# Exchange dephasing by a pseudolocal mode

A pseudolocal mode is a low-frequency vibration that is concentrated on a molecule and exchanges energy with the surrounding solid. Suppose that each quantum in this mode changes the frequency of a sharp transition of the molecule, and that quanta arrive and leave at random times. The transition frequency then jumps at random, and the line is shifted and broadened. We derive the shift and the width, reduce them to their low-temperature form, and evaluate them for a model adsorbate. At each prompt, write down an answer before reading on.

## 1. Premises

All frequencies are angular, and a width is a half-width at half-maximum (HWHM). A frequency is converted to a wavenumber by dividing it by $2\pi c$.

**P1. Probe and mode.** The observed transition, called the probe, connects two states $|g\rangle$ and $|e\rangle$, which may be electronic or vibrational. The pseudolocal mode is a harmonic oscillator with quantum $E$, lowering operator $b$ and number states $|n\rangle$. The Hamiltonian is

$$H=E\,b^\dagger b+\hbar\,(\omega_0+d\,b^\dagger b)\,|e\rangle\langle e| . \tag{1}$$

With $n$ quanta present, the probe frequency is $\omega_0+nd$. The shift per quantum, $d$, is nonzero and may have either sign.

**P2. Bath.** The solid is a memoryless bath at temperature $T$. It acts on the mode through the Lindblad equation

$$\frac{\partial\rho}{\partial t}=-\frac{i}{\hbar}[H,\rho]+\frac{N+1}{\tau}\,\mathcal D[b]\rho+\frac{N}{\tau}\,\mathcal D[b^\dagger]\rho , \tag{2}$$

where $\mathcal D[L]\rho=L\rho L^\dagger-\tfrac12(L^\dagger L\rho+\rho L^\dagger L)$ and

$$x=e^{-E/k_BT},\qquad N=\frac{x}{1-x}.$$

The same $N$ and $\tau$ apply in both states of the probe, and the probe has no other relaxation. The parameters $E$, $d$, $\tau$ and $\omega_0$ do not depend on temperature.

**P3. Initial state.** Before the light acts, the probe is in $|g\rangle$ and the mode is in equilibrium with the bath.

**P4. Light.** The field is weak, and the transition dipole is proportional to $|e\rangle\langle g|+|g\rangle\langle e|$ with a coefficient independent of the mode. Linear response theory in the rotating-wave approximation then gives the absorption profile, normalised to unit area, as

$$I(\omega)=\frac1\pi\,\mathrm{Re}\int_0^\infty C(t)\,e^{i(\omega-\omega_0)t}\,\mathrm dt . \tag{3}$$

Here $C(t)$ is the dipole correlation function, with the factor $e^{-i\omega_0t}$ removed and with $C(0)=1$.

We use the abbreviations

$$\theta=t/\tau,\qquad u=d\tau,\qquad a=1+iu ,$$

and a dot means a derivative with respect to $\theta$. The number $u$ is the extra phase that one quantum gives the probe during a time $\tau$.

## 2. The jumps of the mode

> **Predict.** According to Eq. (2), how often does the mode leave its ground state when $E\gg k_BT$, and how long does it stay excited?

Since $b|n\rangle=\sqrt n\,|n-1\rangle$, the diagonal elements of Eq. (2) describe jumps between neighbouring levels with the rates

$$W_{n\to n-1}=\frac{(N+1)\,n}{\tau},\qquad W_{n\to n+1}=\frac{N\,(n+1)}{\tau}.$$

The upward rate minus the downward rate is $(N-n)/\tau$. The mean occupation therefore relaxes to $N$ with time constant $\tau$, which identifies $\tau$ as the lifetime of the mode.

In equilibrium the flow from $n$ to $n+1$ balances the reverse flow. The probabilities then satisfy $p_{n+1}/p_n=N/(N+1)=x$, and normalisation gives

$$p_n=(1-x)\,x^n . \tag{4}$$

For $x\ll1$ the mode leaves $n=0$ at the rate $x/\tau$ and returns from $n=1$ at the rate $1/\tau$, each to leading order in $x$. Long waits in the ground state alternate with short visits to the first excited level.

## 3. The equation for the coherence

> **Predict.** The light prepares a superposition of $|g\rangle$ and $|e\rangle$. When the mode jumps, is this superposition destroyed, or is it handed on to the new level?

By the quantum regression theorem for the memoryless evolution (2), the correlation function is found by applying the dipole to the initial state, propagating the result, applying the dipole again and taking the trace. By P3 and P4, the operator to be propagated starts as

$$X(0)=|e\rangle\langle g|\otimes\sum_n p_n|n\rangle\langle n| .$$

Define $f_n=e^{i\omega_0t}\langle e,n|X(t)|g,n\rangle$. Then $C=\sum_nf_n$ and $f_n(0)=p_n$.

Now take this matrix element of each term in Eq. (2). The commutator supplies the energy difference $\hbar(\omega_0+nd)$, and the prefactor in $f_n$ removes $\omega_0$. The term $bXb^\dagger$ supplies $(n+1)f_{n+1}$, and its companion in $\mathcal D[b]$ supplies $-nf_n$. In the same way $\mathcal D[b^\dagger]$ supplies $nf_{n-1}$ and $-(n+1)f_n$. Multiplying by $\tau$ gives

$$\dot f_n=-inu\,f_n+(N+1)\big[(n+1)f_{n+1}-nf_n\big]+N\big[nf_{n-1}-(n+1)f_n\big]. \tag{5}$$

The jump terms are the same as those for the probabilities. Coherence that leaves one level arrives at the next with its phase intact, and this transfer is what "exchange" means. Between jumps the coherence turns at the frequency $nd$.

Consequently $f_n$ is a sum over all jump histories that end in level $n$, each weighted by its probability and its phase factor. Summing over the final level gives

$$C(t)=\Big\langle\exp\Big[-id\int_0^t n(t')\,\mathrm dt'\Big]\Big\rangle .$$

The correlation decays because different histories accumulate different phases. Since each phase factor has modulus one, we also have $|f_n|\le p_n$.

## 4. Reducing the ladder to one equation

> **Predict.** Equation (5) is an infinite set of coupled equations. Its coefficients are linear in $n$, and its initial values form a geometric sequence. Which trial form will it preserve?

Try a geometric sequence with a complex, time-dependent ratio:

$$f_n=A(\theta)\,q(\theta)^n,\qquad A(0)=1-x,\qquad q(0)=x .$$

Insert this in Eq. (5) and divide by $Aq^n$:

$$\frac{\dot A}{A}+n\frac{\dot q}{q}=-inu+(N+1)\big[(n+1)q-n\big]+N\Big[\frac nq-(n+1)\Big].$$

Both sides are linear in $n$. The equation holds for all $n$ if the constant terms agree and the coefficients of $n$ agree:

$$\frac{\dot A}{A}=(N+1)q-N,\qquad \dot q=(1-q)\big[N-(N+1)q\big]-iuq . \tag{6}$$

The bound $|f_n|\le p_n$ for all $n$ requires $|q|\le x<1$. The geometric series therefore converges, and $C=A/(1-q)$.

Introduce $m=q/(1-q)$. This equals $\sum_nnf_n/\sum_nf_n$, the occupation averaged with the coherences as weights, and it starts at $m(0)=N$. In the logarithmic derivative $\dot C/C=\dot A/A+\dot q/(1-q)$ the jump terms of Eq. (6) cancel, leaving

$$\dot C=-ium\,C . \tag{7}$$

For $m$ itself we have $\dot m=\dot q/(1-q)^2$. The identities $[N-(N+1)q]/(1-q)=N-m$ and $q/(1-q)^2=m(1+m)$ turn this into

$$\dot m=N-m-ium(1+m)=N-am-ium^2 . \tag{8}$$

> **Predict.** Equation (8) is nonlinear. Differentiate Eq. (7) once more, and do the same for $1/C$. In which case does the term in $m^2$ cancel?

It cancels for the reciprocal. With $D=1/C$, Eq. (7) reads $\dot D=iumD$. A second derivative gives

$$\ddot D=iu\,(\dot m+ium^2)\,D=iu\,(N-am)\,D ,$$

where Eq. (8) was used in the last step. Replacing $iumD$ by $\dot D$ leaves a linear equation with constant coefficients:

$$\ddot D+a\dot D-iuN\,D=0,\qquad D(0)=1,\qquad \dot D(0)=iuN . \tag{9}$$

## 5. The correlation function

An exponential $e^{z\theta}$ solves Eq. (9) if

$$z\,(z+a)=iuN . \tag{10}$$

From here on, $z$ denotes the root

$$z=\frac{S-a}{2},\qquad S=\sqrt{a^2+4iuN},\qquad \mathrm{Re}\,S>0 . \tag{11}$$

The other root is $z-S$. A combination of the two that satisfies $D(0)=1$ is

$$D=\frac{e^{z\theta}-r\,e^{(z-S)\theta}}{1-r}.$$

The second initial condition requires $z+rS/(1-r)=iuN$. Substituting Eq. (10) on the right and using $a-1=iu$ gives $r/(1-r)=z(z+iu)/S$. Because $S=a+2z$, we have $S+z(z+iu)=(z+1)(z+a)$, and so

$$r=\frac{z\,(z+iu)}{(z+1)(z+a)} . \tag{12}$$

> **Predict.** If $C$ is to decay, what sign must $\mathrm{Re}\,z$ have? What sign do you expect for $\mathrm{Im}\,z$?

Write $S=P+iQ$ with $P>0$. The real and imaginary parts of $S^2=a^2+4iuN$ are

$$P^2-1=Q^2-u^2,\qquad PQ=u\,(2N+1).$$

If $P\le1$, the first equation would give $|Q|\le|u|$ and hence $|PQ|\le|u|$. For $N>0$ this contradicts the second equation. Therefore $P>1$ and $|Q|>|u|$, and $Q$ has the sign of $u$. By Eq. (11), $\mathrm{Re}\,z$ is positive and $\mathrm{Im}\,z$ has the sign of $d$.

These signs give two bounds. First, adding $z$ to $a$ increases the magnitudes of both its real and its imaginary part, so $|z+a|>|a|$. Equation (10) then implies

$$|z|<\frac{|u|\,N}{|a|}<N . \tag{13}$$

Second, adding one to a number with positive real part increases its modulus, so $|z+iu|<|z+a|$ and $|z|<|z+1|$. Together with $|z+1|>1$, Eq. (12) gives both $|r|<1$ and $|r|<|z|<N$.

Since $|r|<1$, we may expand $C=1/D$ as a geometric series:

$$C=\frac{(1-r)\,e^{-z\theta}}{1-r\,e^{-S\theta}}=(1-r)\sum_{j=0}^\infty r^j\,e^{-(z+jS)\theta}. \tag{14}$$

Under P1–P4 this holds at any temperature and for any value of $d\tau$.

## 6. From the correlation function to the line

> **Predict.** Each term of Eq. (14) gives one component of the spectrum. Which component is the narrowest, and which keeps its weight as $T\to0$?

In both cases it is the term $j=0$, which we call the main line. Define its half-width $\Gamma$ and its shift $\Delta$ by

$$\Gamma+i\Delta=z/\tau . \tag{15}$$

Its time dependence is $e^{-(\Gamma+i\Delta)t}$. With $\nu=\omega-\omega_0-\Delta$, the integral in Eq. (3) is $1/(\Gamma-i\nu)$. Including the weight $w=1-r$ gives

$$I_0(\omega)=\frac1\pi\,\frac{\Gamma\,\mathrm{Re}\,w-\nu\,\mathrm{Im}\,w}{\nu^2+\Gamma^2}. \tag{16}$$

This is a Lorentzian of HWHM $\Gamma$ centred at $\omega_0+\Delta$, plus an antisymmetric part whose coefficient obeys $|\mathrm{Im}\,w|\le|r|<N$.

Each term with $j\ge1$ has a weight of modulus less than $|w|N^j$ and a half-width greater than $j/\tau$. The main line has $\Gamma<N/\tau$ by Eq. (13). For $N\ll1$ the heights of the other terms, relative to the main peak, are therefore at most of order $N^2$. In this limit $\Gamma$ and $\Delta$ become the half-width and the displacement of the peak of the whole spectrum.

## 7. The low-temperature result

> **Predict.** Write Eq. (10) as $z=iuN/(a+z)$. What can be dropped when $N\ll1$? Does the step need $d\tau$ to be small?

By Eq. (13), $|z|<N$, whereas $|a|>1$. Dropping $z$ from the denominator gives

$$z_1=\frac{iuN}{1+iu}=N\,\frac{u^2+iu}{1+u^2}. \tag{17}$$

The error is $z-z_1=-z_1z/(a+z)$. The bounds of Section 5 give

$$\frac{|z-z_1|}{|z_1|}<\frac{|u|\,N}{1+u^2}\le\frac N2 ,$$

so the step needs no condition on $u$.

Finally, $x=N(1-x)$, so replacing $N$ by $x$ changes the result by the fraction $x$. Taking the real and imaginary parts of Eq. (17), dividing by $\tau$ and restoring $u=d\tau$, we obtain

$$\boxed{\;\Gamma=\frac{d^2\tau}{1+d^2\tau^2}\,e^{-E/k_BT},\qquad \Delta=\frac{d}{1+d^2\tau^2}\,e^{-E/k_BT},\qquad \frac{\Gamma}{\Delta}=d\tau\;} \tag{18}$$

These formulas hold under P1–P4 to leading order in $e^{-E/k_BT}$, that is for $E\gg k_BT$, and for any $d\tau$. The width is positive, while the shift and the ratio have the sign of $d$. The full width at half-maximum is $2\Gamma$.

To find the corrections to the width and the shift separately, iterate once more: $z=z_1-z_1^2/a+O(N^3)$. The new term is $u^2N^2/a^3$. Using $a^{-3}=(1-iu)^3/(1+u^2)^3$, we find

$$\Gamma\tau=\frac{Nu^2}{1+u^2}\Big[1+N\,\frac{1-3u^2}{(1+u^2)^2}+O(N^2)\Big],$$

$$\Delta\tau=\frac{Nu}{1+u^2}\Big[1-N\,\frac{u^2(3-u^2)}{(1+u^2)^2}+O(N^2)\Big].$$

Dividing one by the other gives

$$\frac{\Gamma}{\Delta}=d\tau\,\Big[1+N\,\frac{1-u^2}{1+u^2}+O(N^2)\Big]. \tag{19}$$

The common prefactor $N$ cancels in the ratio, and the leading relative correction is at most $N$ in magnitude.

## 8. What the result says

> **Predict.** Why do the width and the shift carry the same Boltzmann factor? Try to rebuild Eq. (18) from the short visits of Section 2.

A visit to $n=1$ that lasts a time $s$ multiplies the coherence by $e^{-ids}$. To leading order in $x$, the duration has the probability density $e^{-s/\tau}/\tau$. The mean factor per visit is therefore

$$\phi=\int_0^\infty\frac{e^{-s/\tau}}{\tau}\,e^{-ids}\,\mathrm ds=\frac1{1+iu}.$$

To the same order, the visits are independent, and their number in a time $t\gg\tau$ has a Poisson distribution with mean $xt/\tau$. Averaging the product of their factors over this distribution gives $\exp[-(xt/\tau)(1-\phi)]$. Hence

$$\Gamma=\frac x\tau\,\langle1-\cos ds\rangle,\qquad \Delta=\frac x\tau\,\langle\sin ds\rangle .$$

The two averages are $u^2/(1+u^2)$ and $u/(1+u^2)$, which reproduces Eq. (18). Temperature sets the rate of the visits, and $d\tau$ sets the effect of each. The rate cancels in the ratio.

> **Predict.** At fixed $d$ and $T$, does a shorter lifetime broaden the line or narrow it?

The answer depends on $|d|\tau$, and Eq. (18) has two limits.

- **Fast exchange, $|d|\tau\ll1$.** Here $\Delta\to xd$ and $\Gamma\to xd^2\tau$. The line sits at the thermally averaged frequency. A shorter lifetime narrows it, because the mean loss per visit falls as $\tau^2$ while the rate of visits rises as $1/\tau$.
- **Slow exchange, $|d|\tau\gg1$.** Here $\Gamma\to x/\tau$ and $\Delta\to x/(d\tau^2)$. Each visit randomises the phase, so the half-width equals the rate of leaving $n=0$. A shorter lifetime broadens the line.

Between these limits, $\Gamma=x|d|\,|u|/(1+u^2)$ reaches its maximum at $|d|\tau=1$, where $\Gamma=|\Delta|=x|d|/2$.

The width rises and then falls as the lifetime grows, whereas the magnitude of the shift starts on a plateau and only falls, crossing the width at its maximum. The curves show Eq. (18) in units of $x|d|$ against $|d|\tau$ on logarithmic axes, with $d$ and $T$ held fixed. The shift dominates in fast exchange, on the left, and the width dominates in slow exchange, on the right, where it falls as $1/\tau$ while the shift falls as $1/\tau^2$.

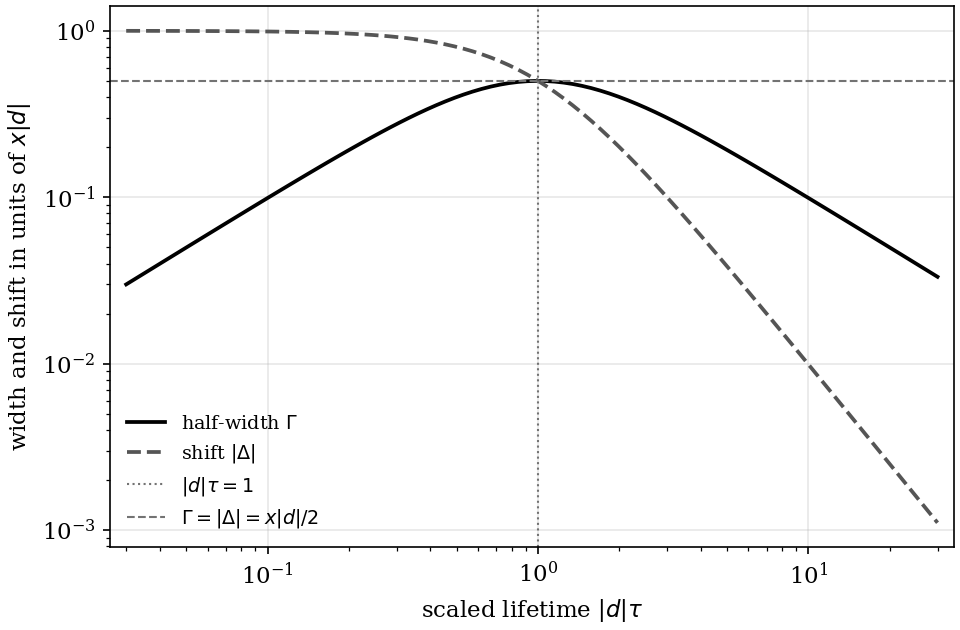

The term $j=1$ of Eq. (14) completes the picture. As $N\to0$ its exponent $z+S$ tends to $1+iu$, so it is centred at $\omega_0+d$ with half-width $1/\tau$. By Eqs. (12) and (17), its weight to first order is $-u^2N/a^2$. In slow exchange this tends to $N$, and the term is the hot band of molecules that hold one quantum. In fast exchange the weight vanishes as $u^2$.

> **Predict.** Given $\Gamma$ and $\Delta$ at two low temperatures $T_1$ and $T_2$, can you recover all three parameters?

Equation (18) can be inverted in sequence. The temperature dependence gives $E$, the ratio gives $u$, and the size of the shift then separates $d$ from $\tau$:

$$E=\frac{k_B\ln(\Delta_2/\Delta_1)}{1/T_1-1/T_2},\qquad u=\frac{\Gamma_1}{\Delta_1},\qquad d=(1+u^2)\,\Delta_1\,e^{E/k_BT_1},\qquad \tau=\frac ud . \tag{20}$$

## 9. Numerical illustration: a model of CO on Ru(001)

Take the probe to be the fundamental of the C–O stretch. Take the pseudolocal mode to be the frustrated translation, the vibration of the whole molecule parallel to the surface. We assume a quantum $E/hc$ of 50 cm⁻¹, a shift per quantum $d/2\pi c$ of −2 cm⁻¹ and a lifetime $\tau$ of 2 ps. All three are assumed parameters, so the results belong to the model and are not measured properties of CO on ruthenium.

We also assume two equivalent modes, one for each direction in the surface plane. They have independent baths, and their shifts add.

> **Predict.** What does the second mode do to the width, to the shift and to their ratio?

The phases from the two modes add and are independent, so the total correlation function is $C^2$. Its slowest term has the exponent $2z$. The width and the shift both double, and the ratio is unchanged. In wavenumbers we write $\tilde\Gamma=2\Gamma/2\pi c$ and $\tilde\Delta=2\Delta/2\pi c$.

The parameters give $u=d\tau$ = −0.753, which lies between the two limits of Section 8. At $T$ = 20 K we have $E/k_BT$ = 3.60 and $x$ = 0.0274. Equation (18), doubled, gives a half-width $\tilde\Gamma$ of 0.0527 cm⁻¹ and a shift $\tilde\Delta$ of −0.0699 cm⁻¹. The line moves to lower frequency, and the coherence decays with the time constant $1/(2\Gamma)$ = 101 ps.

The table compares Eq. (18) with the full root, Eq. (11). Widths and shifts are in cm⁻¹ and include both modes.

| $T$ (K) | $\tilde\Gamma$, Eq. (18) | $\tilde\Gamma$, Eq. (11) | $\tilde\Delta$, Eq. (18) | $\tilde\Delta$, Eq. (11) | $\Gamma/\Delta$, Eq. (11) |
|---|---|---|---|---|---|
| 10 | 0.00144 | 0.00144 | −0.00192 | −0.00192 | −0.754 |
| 20 | 0.0527 | 0.0537 | −0.0699 | −0.0708 | −0.759 |
| 40 | 0.318 | 0.361 | −0.422 | −0.459 | −0.786 |

At 40 K, where $x$ has grown to 0.166, the full width exceeds its low-temperature value by 13% and the magnitude of the full shift does so by 8.7%. The ratio departs from $d\tau$ by less than either, 4.4%. Its magnitude lies above $|d|\tau$, as the correction in Eq. (19) indicates for $|u|<1$.

Now treat the full-root values at 10 K and 20 K as readings, halve them to obtain the contribution of one mode, and apply Eq. (20). This returns a quantum of 50.2 cm⁻¹, a shift per quantum of −2.05 cm⁻¹ and a lifetime of 1.95 ps, each differing from the assumed value by at most 2.5%. In this model, the width of the stretch line and its shift from $\omega_0$ at two low temperatures ($E\gg k_BT$) thus determine the energy, coupling and lifetime of the frustrated translation.